Faceting instability from anisotropic surface mobility

STATEMENT

A conducting crystal has a straight edge along x. The electric current in the crystal exerts a force F on each mobile atom of that edge, counted positive toward +x. A disturbed edge is described by its outward displacement h(x, t) and its slope p = ∂ₓh. The slope fixes the crystallographic orientation of the surface, and the mobility M of atoms along the surface is a function M(p) of it. Define

M₀ = M(0),   q = (1/M₀) dM/dp at p = 0.   (1)

Let Ω be the atomic volume and γ₀ > 0 the surface stiffness of the flat edge, which equals the surface energy when that energy is isotropic. Under the premises listed below, a small ripple of wavenumber k > 0 and initial amplitude a evolves as

h = a exp(σt) cos[k(x − vt)],   (2)

with the growth rate and the drift velocity

σ = M₀(qFk² − Ωγ₀k⁴),   v = −M₀Fk.   (3)

An infinitely long flat edge is unstable if and only if qF > 0. In that case all ripples longer than

λ_c = 2π √(Ωγ₀/(qF))   (4)

grow. The fastest has the wavelength and growth rate

λ_m = 2π √(2Ωγ₀/(qF)),   σ_m = M₀(qF)²/(4Ωγ₀).   (5)

This growth, by which a surface of one orientation breaks up into alternating stretches of positive and negative slope, is the faceting instability. Steps 1 to 6 prove equations (2) to (5) for a single edge. Step 7 gives q for a crystal with fourfold symmetry, and Step 8 extends the result to a line with two edges.

PREMISES AND CONVENTIONS

P1. Geometry. The crystal fills the region y < h(x, t), where h is smooth and single-valued. Nothing depends on the coordinate z, which runs through the thickness of the line. Energies, atom numbers and currents of matter are taken per unit length in z. The inclination θ of the edge and its arc length s, which increases with x, obey

tan θ = p,   ds = √(1 + p²) dx = dx/cos θ.

P2. Transport. The shape changes by diffusion of atoms along the free surface of the edge. No atoms are exchanged with the interior or with the surroundings. The atomic volume Ω and the temperature T are uniform and constant.

P3. Energy. The crystal is unstressed. Its surface free energy per unit area, Γ(θ), is a smooth function of the inclination, and the stiffness

γ(θ) = Γ + d²Γ/dθ²

is positive. Its value on the flat edge is γ₀ = γ(0). Each element of the surface is in local equilibrium and has a chemical potential μ per atom.

P4. Linear response. The mobile atoms move independently of one another, and their current along the surface is proportional to the force on them. The coefficient is positive and is a smooth function of the local slope.

P5. Electromigration force. The force on a surface atom along the direction of increasing s is Z*eE_s. Here e > 0 is the elementary charge, E_s is the tangential electric field at the surface, and the effective valence Z* is a constant independent of orientation. A negative Z* means a force along the flow of electrons. The crystal is an ohmic conductor of uniform, isotropic resistivity ρ, and its surroundings are insulating. The electric potential is that of steady conduction in the instantaneous shape. Far from the edge the current density is uniform, with x component j. The field there is E₀ = ρj, and the force on the flat edge is

F = Z*eE₀ = Z*eρj.   (6)

P6. Small amplitude. From Step 3 onward the equations are expanded to first order in h and its derivatives. The results describe the limit of small amplitude, in which both |p| and |qp| are small compared with 1.

PROOF

Step 1. Chemical potential of a curved edge

By P1 and P3 the surface free energy is

G = ∫ Γ ds = ∫ g(p) dx,   g(p) = Γ(θ)/cos θ.

Displace the edge by a small amount δh(x) that vanishes outside a finite interval. The slope changes by ∂ₓδh, and one integration by parts gives

δG = ∫ (dg/dp) ∂ₓδh dx = −∫ (d²g/dp²) (∂ₓ²h) δh dx.

Since p = tan θ, a derivative with respect to p is cos²θ times a derivative with respect to θ. The first derivative of g is therefore

dg/dp = Γ sin θ + (dΓ/dθ) cos θ.

In the second derivative the two terms containing (dΓ/dθ) sin θ cancel, leaving

d²g/dp² = (Γ + d²Γ/dθ²) cos³θ = γ(θ)/(1 + p²)^(3/2).

The displacement adds δh dx/Ω atoms to the interval dx. The chemical potential is the change of free energy per added atom, so it is the bulk value μ₀ plus Ω times the coefficient of δh dx in δG:

μ = μ₀ + Ωγ(θ)κ,   κ = −∂ₓ²h/(1 + p²)^(3/2).   (7)

The curvature κ is positive on a crest and negative in a trough. Because γ is positive, atoms on a crest have a higher chemical potential than atoms in a trough.

Step 2. Surface current and conservation of matter

The total force on a surface atom along s is the sum of the electromigration force and the force −∂μ/∂s. Let ν be the number of mobile atoms per unit area and D their diffusion coefficient along the edge. For independent atoms in linear response (P4) at uniform temperature (P2), the Einstein relation gives their mean velocity as D/(k_BT) times the force, where k_B is the Boltzmann constant. Multiplying this velocity by ν gives the number of atoms passing a point of the edge per unit time. Multiplying again by Ω gives the volume current

J = M(p) (Z*eE_s − ∂μ/∂s),   M = ΩνD/(k_BT).   (8)

This fixes the normalisation of the mobility. It includes the atomic volume, and its unit is m³/(J s), so that the current J has the unit m²/s. The dependence of M on slope is that of the product νD on orientation.

By P2, the area of crystal between two fixed abscissas x₁ and x₂ changes through the currents at the two ends:

d/dt ∫ h dx = J(x₁) − J(x₂),

where the integral runs from x₁ to x₂. Since the interval is arbitrary,

∂ₜh = −∂ₓJ.   (9)

Equations (7) to (9) determine the motion of the edge once E_s is known.

For the flat edge h = 0 the curvature vanishes, the field is E₀ everywhere, and J = M₀F. This current is independent of x, so the flat edge is a steady state: matter passes along it without accumulating. The question of stability concerns small departures from this state.

Step 3. Electric field along a rippled edge

A ripple deflects the electric current and so changes E_s in first order. By P5 the current density is −∇φ/ρ and has no divergence, so the potential φ satisfies Laplace's equation in the crystal. No current crosses the edge. The outward normal is parallel to the vector (−p, 1), and the boundary condition is

∂φ/∂y − p ∂ₓφ = 0 at y = h.

Write φ = −E₀x + φ₁, where φ₁ is of first order in h. The product p ∂ₓφ₁ is of second order. So is the change in φ₁ or its derivatives between y = h and y = 0. To first order the condition becomes

∂φ₁/∂y = −E₀ ∂ₓh at y = 0.   (10)

The first-order problem is linear, with coefficients independent of x, so each Fourier component can be treated separately. Take

h = A(t) exp(ikx),   k > 0,

with the real part understood. The harmonic function with this dependence on x that vanishes deep in the crystal is a constant times exp(ky) exp(ikx). Condition (10) requires k times that constant to equal −ikE₀A. Hence

φ₁ = −iE₀A exp(ky) exp(ikx).

The tangential field is

E_s = −(∂ₓφ + p ∂φ/∂y)/√(1 + p²).

The term p ∂φ/∂y is of second order, and the square root differs from 1 in second order. What remains is E₀ − ∂ₓφ₁ at y = 0. Since −∂ₓφ₁ = −ikφ₁ = −kE₀h there,

E_s = E₀(1 − kh),   Z*eE_s = F(1 − kh).   (11)

The field is weakened on the crests and strengthened in the troughs.

Step 4. The linear equation of motion

Three factors in (8) are now expanded. By the definition (1), the mobility is

M = M₀(1 + q ∂ₓh).

The electromigration force is given by (11). In (7) the curvature is already of first order, so γ(θ) may be replaced by γ₀, κ by −∂ₓ²h, and ∂/∂s by ∂ₓ. This gives

−∂μ/∂s = Ωγ₀ ∂ₓ³h.

Multiplying the mobility by the total force and keeping terms up to first order,

J = M₀F + M₀(qF ∂ₓh − Fkh + Ωγ₀ ∂ₓ³h).   (12)

The first term in the bracket is the change of mobility acting on the undisturbed force. The second is the change of force acting with the undisturbed mobility. The third is the capillary current.

For the Fourier component, ∂ₓ becomes ik and ∂ₓ³ becomes −ik³. The first-order part of the current is then

J₁ = M₀(iqFk − Fk − iΩγ₀k³) h.

By (9), ∂ₜh = −ikJ₁. Carrying out the multiplication gives

dA/dt = M₀(qFk² − Ωγ₀k⁴ + iFk²) A.   (13)

With A(0) = a real, the solution is A = a exp(σt) exp(iM₀Fk²t), where σ is the real part of the coefficient in (13). The real part of A exp(ikx) is

h = a exp(σt) cos(kx + M₀Fk²t).

This is (2), with σ and v as stated in (3). The disturbance of the electric field enters the imaginary part of (13). It makes the ripple travel against the force and leaves its growth rate unchanged. The growth rate is set by the slope dependence of the mobility and by capillarity.

Step 5. The unstable band and the fastest wave

Write the growth rate as

σ = M₀k²(qF − Ωγ₀k²).

The factor M₀k² is positive. If qF ≤ 0, the bracket is negative for every k > 0 and every ripple decays. If qF > 0, the bracket is positive for

0 < k < k_c,   k_c = √(qF/(Ωγ₀)),

and negative for k > k_c. An infinitely long edge admits every k, so it has growing ripples if and only if qF > 0. The wavelength 2π/k_c is (4).

For qF > 0 the derivative

dσ/dk = 2M₀k(qF − 2Ωγ₀k²)

vanishes at a single positive wavenumber,

k_m = √(qF/(2Ωγ₀)) = k_c/√2.

Substituting it in (3),

σ_m = M₀(qF)²/(2Ωγ₀) − M₀(qF)²/(4Ωγ₀) = M₀(qF)²/(4Ωγ₀).

With ξ = k/k_m the whole growth curve takes the form

σ/σ_m = 2ξ² − ξ⁴ = 1 − (ξ² − 1)².   (14)

The subtracted square is zero at ξ = 1 and positive at every other positive ξ, so σ_m is the greatest growth rate. The corresponding wavelength 2π/k_m = √2 λ_c is the λ_m of (5). This completes the proof of (2) to (5).

Since F is proportional to j, the fastest wavelength varies as |j|^(−1/2) and its growth rate as j². The magnitude M₀ of the mobility sets the time scale and drops out of both wavelengths.

A general small disturbance of period L is a sum of ripples with k = 2πn/L, n = 1, 2, 3, …, added to a mean height that is conserved by (9). Let aₙ be their initial amplitudes and σₙ their growth rates. By Parseval's theorem the mean square departure from the mean height is

(1/2) Σ aₙ² exp(2σₙt).

It decreases for every such disturbance when all σₙ are negative. The smallest wavenumber allowed is 2π/L, so an edge with qF > 0 and period L has a growing component if and only if L > λ_c.

Step 6. Meaning of the sign of qF

The term M₀qF ∂ₓh in (12) is a current proportional to the slope. For qF > 0 it points toward +x where the edge rises with x, and toward −x where the edge falls. On both flanks of a crest it therefore points uphill, carrying matter from the troughs to the crests. For a sinusoidal ripple ∂ₓ³h = −k² ∂ₓh, so the capillary current is −M₀Ωγ₀k² ∂ₓh and points downhill. The two currents have the same dependence on x, and they cancel at k = k_c.

The criterion is independent of the direction chosen for the x axis. Reversing the axis changes the sign of p, and hence of q, together with the sign of F. The product qF stays the same.

Reversing the electric current changes the sign of F and leaves q unchanged. An edge with q ≠ 0 is therefore unstable for one direction of the current and stable for the other. After reversal, (14) is replaced by σ/σ_m = −2ξ² − ξ⁴, where σ_m and k_m keep their former values. The ripple that grew fastest then decays at the rate 3σ_m.

If the mobility is isotropic, or if the flat edge lies at a maximum or minimum of M, then q = 0. In that case σ = −M₀Ωγ₀k⁴, and the edge is linearly stable at any current.

Step 7. The coefficient q for fourfold symmetry

A crystal with a fourfold rotation axis along z is unchanged by a quarter turn about z, so its mobility has the period π/2 in θ. Take as a model the constant term and the first harmonic of such a function:

M = M̄[1 + ε cos 4(θ − θ₀)],   0 < ε < 1.   (15)

Here M̄ is the mean over orientations, ε is the strength of the anisotropy, and θ₀ is an inclination at which the mobility is greatest. The angle θ₀ is set by the direction in which the line is cut from the crystal.

At p = 0 the derivative dθ/dp equals 1, so dM/dp = dM/dθ = 4εM̄ sin 4θ₀. Then (1) gives

M₀ = M̄(1 + ε cos 4θ₀),   q = 4ε sin 4θ₀/(1 + ε cos 4θ₀).   (16)

The denominator is positive, and q has the sign of sin 4θ₀. For F > 0 the edge is thus unstable when 0 < θ₀ < π/4 and stable when −π/4 ≤ θ₀ ≤ 0. This pattern repeats with the period π/2.

The derivative

dq/dθ₀ = 16ε(cos 4θ₀ + ε)/(1 + ε cos 4θ₀)²

vanishes at cos 4θ₀ = −ε, where |sin 4θ₀| = √(1 − ε²). The greatest value of |q| over all directions of the line is therefore

q_max = 4ε/√(1 − ε²).   (17)

Step 8. A line with two edges

Replace the half-plane of P1 by an infinitely long strip of width w. Its upper edge is y = h₁ and its lower edge is y = −w − h₂, so that h₁ and h₂ are both outward displacements. The undisturbed current density is j throughout the strip. Let the crystal have a centre of inversion, and let both edges obey P2 to P6.

A piece of the lower edge with ∂ₓh₂ = p has its outward normal along (−p, −1). The opposite direction, (p, 1), is the outward normal of a piece of the upper edge with slope −p. Inversion makes surfaces with opposite normals equivalent, so the mobility of the lower edge is M(−p). The two edges thus share M₀, γ₀ and F, while the lower edge has −q in place of q.

The edges are coupled through the electric field. Put h₁ = A₁ exp(ikx) and h₂ = A₂ exp(ikx). Condition (10) holds at y = 0 with h₁ in place of h. The lower edge has the geometric slope −∂ₓh₂, so the condition there is ∂φ₁/∂y = E₀ ∂ₓh₂ at y = −w. The harmonic function that meets both conditions is

φ₁ = −iE₀ [A₁ cosh k(y + w) + A₂ cosh ky] exp(ikx)/sinh kw.

Introduce the abbreviations C = coth kw and S = 1/sinh kw. Evaluating E₀ − ∂ₓφ₁ on each edge gives

upper edge: E_s = E₀[1 − k(Ch₁ + Sh₂)],
lower edge: E_s = E₀[1 − k(Sh₁ + Ch₂)].

Repeat Step 4 for each edge with these fields in place of (11). With u = M₀Fk² and b = −M₀Ωγ₀k⁴ + iuC, the amplitudes obey

dA₁/dt = (b + uq) A₁ + iuS A₂,
dA₂/dt = iuS A₁ + (b − uq) A₂.

Solutions proportional to exp(Λt) exist when the determinant of this system vanishes, that is, when (Λ − b)² = u²(q² − S²). Hence

Λ = b ± u √(q² − S²).

For S ≥ |q| the root is imaginary or zero. Both solutions then have the real part −M₀Ωγ₀k⁴ and decay. For S < |q| the greater real part is

σ_w = M₀[|F|k² √(q² − S²) − Ωγ₀k⁴].   (18)

As kw → ∞, S tends to zero and the equations for A₁ and A₂ separate. Equation (18) then becomes the growth rate (3) of whichever edge has a positive product of its own q and F.

Equation (18) also gives a least width for instability when q and F are nonzero. Put ℓ = √(Ωγ₀/|F|) and K = kw. The condition σ_w > 0 reads q² − S² > (ℓk)⁴, or

(w/ℓ)⁴ > K⁴/(q² − 1/sinh²K),   with sinh K > 1/|q|.

The right side of the first inequality diverges at both ends of the allowed range of K, so it has a minimum in between. Setting its logarithmic derivative to zero gives

q² = [1 + (K/2) coth K]/sinh²K.   (19)

The right side of (19) is the sum of 1/sinh²K and half the product of K/sinh K, coth K and 1/sinh K. Each of these functions is positive and decreasing, and the sum falls from infinity to zero. Equation (19) therefore has a single root K₀. At this root q² − 1/sinh²K₀ = K₀ cosh K₀/(2 sinh³K₀). The strip has a growing ripple if and only if its width exceeds

w_c = ℓ (2K₀³ sinh³K₀/cosh K₀)^(1/4).   (20)

NUMERICAL ILLUSTRATION

The edge of a single-crystal aluminium line is represented by a model cubic metal with free edges, a centre of inversion, a fourfold rotation axis along z, an isotropic surface energy and the mobility (15). All its material parameters are assumed, so the results belong to the model and are not measured properties of aluminium. The assumed values are:

atomic volume, Ω = 0.017 nm³
surface energy, equal to the stiffness, γ₀ = 1 J/m²
resistivity, ρ = 5 × 10⁻⁸ ohm m
effective valence, Z* = −10
density of mobile atoms, the same for all orientations, ν = 10 nm⁻²
surface diffusion coefficient at the working temperature, averaged over orientation, D̄ = 10⁻¹³ m²/s
strength of the anisotropy, ε = 0.5

The line has the width w = 500 nm and is held at T = 500 K. It is cut so that θ₀ = π/8 on its upper edge. A current density of magnitude 2 × 10⁶ A/cm² flows toward −x, so that the electrons move toward +x.

The field is E₀ = −1000 V/m. Since Z* is negative too, (6) gives a positive force, F = 1.60 × 10⁻¹⁵ N. With θ₀ = π/8, equation (16) reduces to M₀ = M̄ and q = 4ε, so

M₀ = ΩνD̄/(k_BT) = 0.00246 m³/(J s),   q = 2.

By (17), the greatest value that any direction of the line could give is q_max = 2.31. The product qF is positive, and the upper edge is unstable. Equations (3) to (5) give:

shortest growing wavelength, λ_c = 458 nm
fastest wavelength, λ_m = 647 nm
greatest growth rate, σ_m = 3.72 × 10⁻⁴ s⁻¹
growth time, 1/σ_m = 2690 s
drift velocity of the fastest ripple, v = −0.0383 nm/s

A ripple of wavelength λ_m with the initial amplitude 0.5 nm reaches 5 nm after a time equal to the logarithm of the amplitude ratio divided by σ_m, which is 6190 s. During that time it travels 237 nm against the electron flow. At the final amplitude the two quantities that P6 takes as small have the peak values |p| = 0.049 and |qp| = 0.097.

The effect of the second edge follows from Step 8. At the fastest wavenumber k_m w = 4.85, so S = 0.0156. Dividing (18) by σ_m at k = k_m gives

σ_w/σ_m = 2√(1 − S²/q²) − 1,

which falls short of 1 by 6.1 × 10⁻⁵. The single-edge growth rate thus agrees with that of the strip to better than one part in a thousand at this width. The length ℓ is 103 nm, and the root of (19) is K₀ = 0.589. Equation (20) then gives w_c = 55.5 nm, so a line of the same model narrower than this would be linearly stable at the same current density.

The peak of the growth curve sinks as the line narrows, and at w = w_c it just touches zero. The figure shows the single-edge result (14) together with the greater real part of Λ for four widths, all at q = 2 and the same current density, in units of the single-edge values k_m and σ_m. Each strip curve has a kink at S = |q|, and to the left of it the coupling of the edges leaves only the capillary decay −M₀Ωγ₀k⁴, so the longest ripples, which grow on a single edge, are damped in a strip.

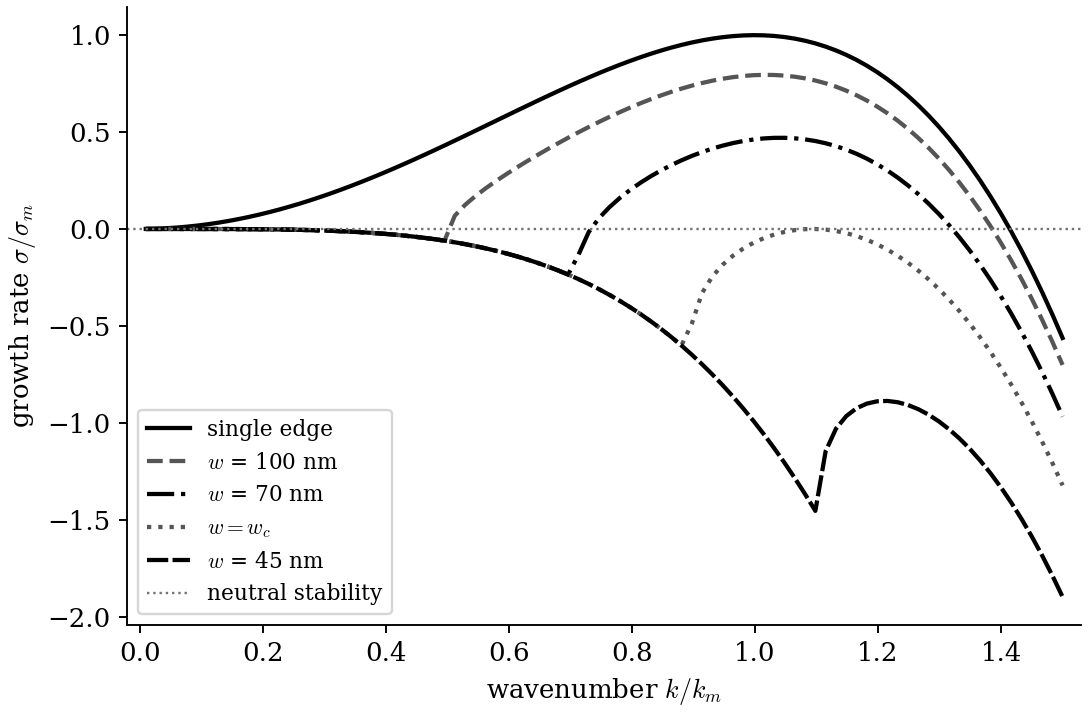

In the line of width 500 nm the growing ripple lies on the upper edge, and the lower edge, taken by itself, damps a ripple of wavelength λ_m at the rate 3σ_m = 0.00112 s⁻¹. Reversing the current exchanges the roles of the two edges and leaves the wavelength and the growth rate unchanged.